Quantum reflection of Rb from graphene: a one-kink model

Setup
• Model: a ⁸⁷Rb atom (mass m = 86.909 amu) at normal incidence, at distance z > 0 from a graphene sheet.
• Tail: U = −C₄/z⁴ for all z > 0, with an assumed C₄ = 0.1 eV nm⁴.
• Premise: no wave returns from z → 0.
• Time factor exp(−iEt/ħ); E = ħ²k²/2m; k = mv/ħ.
• Length: b = √(2mC₄)/ħ = 645 nm.

Full equation: ψ″ + (k² + b²/z⁴)ψ = 0.
The two terms in the bracket are equal at a = √(b/k). There |U| = E.

Model
Keep the larger term on each side of a:
  z < a: ψ″ + (b²/z⁴)ψ = 0
  z > a: ψ″ + k²ψ = 0
This is the potential E − C₄/z⁴ inside and 0 outside, continuous at a.

Solution
Inside: ψ = T z exp(ib/z). The phase has local wavenumber −b/z², so this wave runs towards the sheet.
Outside: ψ = exp(−ikz) + R exp(ikz).

At z = a the inner wave has ψ′/ψ = 1/a − ib/a² = 1/a − ik, since b/a² = k.
With r = R exp(2ika), continuity of ψ′/ψ reads
  ik(r − 1)/(r + 1) = 1/a − ik  ⇒  r = −1/(1 − 2ika).
Since k²a² = kb, the reflection probability is
  P = |R|² = 1/(1 + 4kb) = 1 − 4kb + 16(kb)²/(1 + 4kb).

Numbers for the model

v (mm/s) | kb | a (nm) | P | 1 − 4kb
0.01 | 0.00882 | 6860 | 0.965906 | 0.964702
0.001 | 8.82 × 10⁻⁴ | 2.17 × 10⁴ | 0.996483 | 0.996470

Comparison 1: threshold law of the full tail
For k → 0, match in the range b ≪ z ≪ 1/k.
• Zero-energy wave: z exp(ib/z) → z + ib.
• Plane waves: (1 + R) − ik(1 − R)z.
The ratio of constant to slope gives, to leading order,
  (1 + R)/[−ik(1 − R)] = ib  ⇒  R = −(1 − kb)/(1 + kb).
Hence P → 1 − 4kb. The model has the same limit P → 1 and the same linear coefficient.

Comparison 2: badlands
Local momentum p = √(2m(E − U)). The WKB wave p^(−1/2) exp(±i∫p dz/ħ) solves the Schrödinger equation where
  Q = ħ²[3p′²/(4p⁴) − p″/(2p³)]
vanishes.

Full tail, with s = z/a:
  Q = −(5/kb)(s² + s⁻²)⁻³.
Q is negative. Since s² + s⁻² ≥ 2, with equality at s = 1, |Q| peaks at z = a, with height 5/(8kb). The height grows as k → 0.

Model: p = ħb/z² inside and p = ħk outside. Both give Q = 0. At a, p is continuous but p′ jumps by 2ħk/a, so
  Q = −(a/kb) δ(z − a).
The model puts the whole badlands at the point where the full tail has its peak.

Where does the WKB wave fail in the full tail, and how far does that region spread around the model's single point? The plot shows kb|Q| against z/a, a scaling in which one curve holds for every kb; the vertical line marks only the position of the model's δ function. The curve peaks on this line at a height of 5/8 and falls towards zero on both sides, more slowly on the outer one.

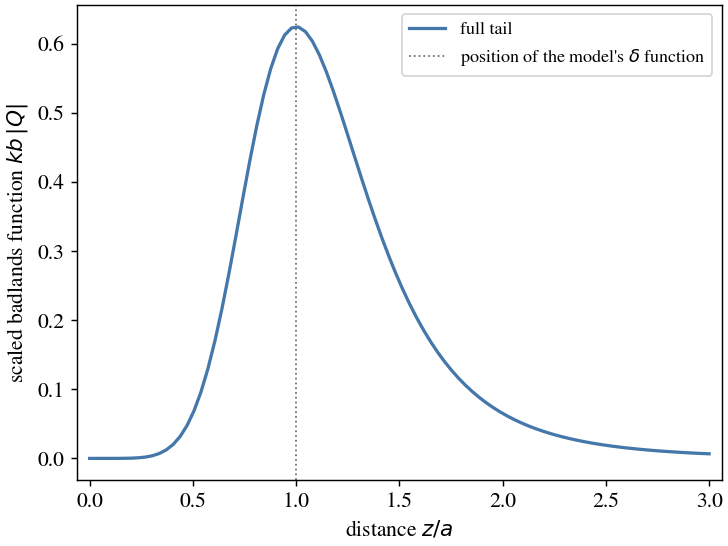

The areas differ: ∫|Q|dz is a/(kb) in the model and (15√2π/128) a/(kb) = 0.521 a/(kb) for the full tail. The two share the peak position and the threshold coefficient, not the profile of Q.

Result
Under the stated premises, P = 1 − 4kb to first order in kb, and |Q| is largest at z = √(b/k), where |U| = E.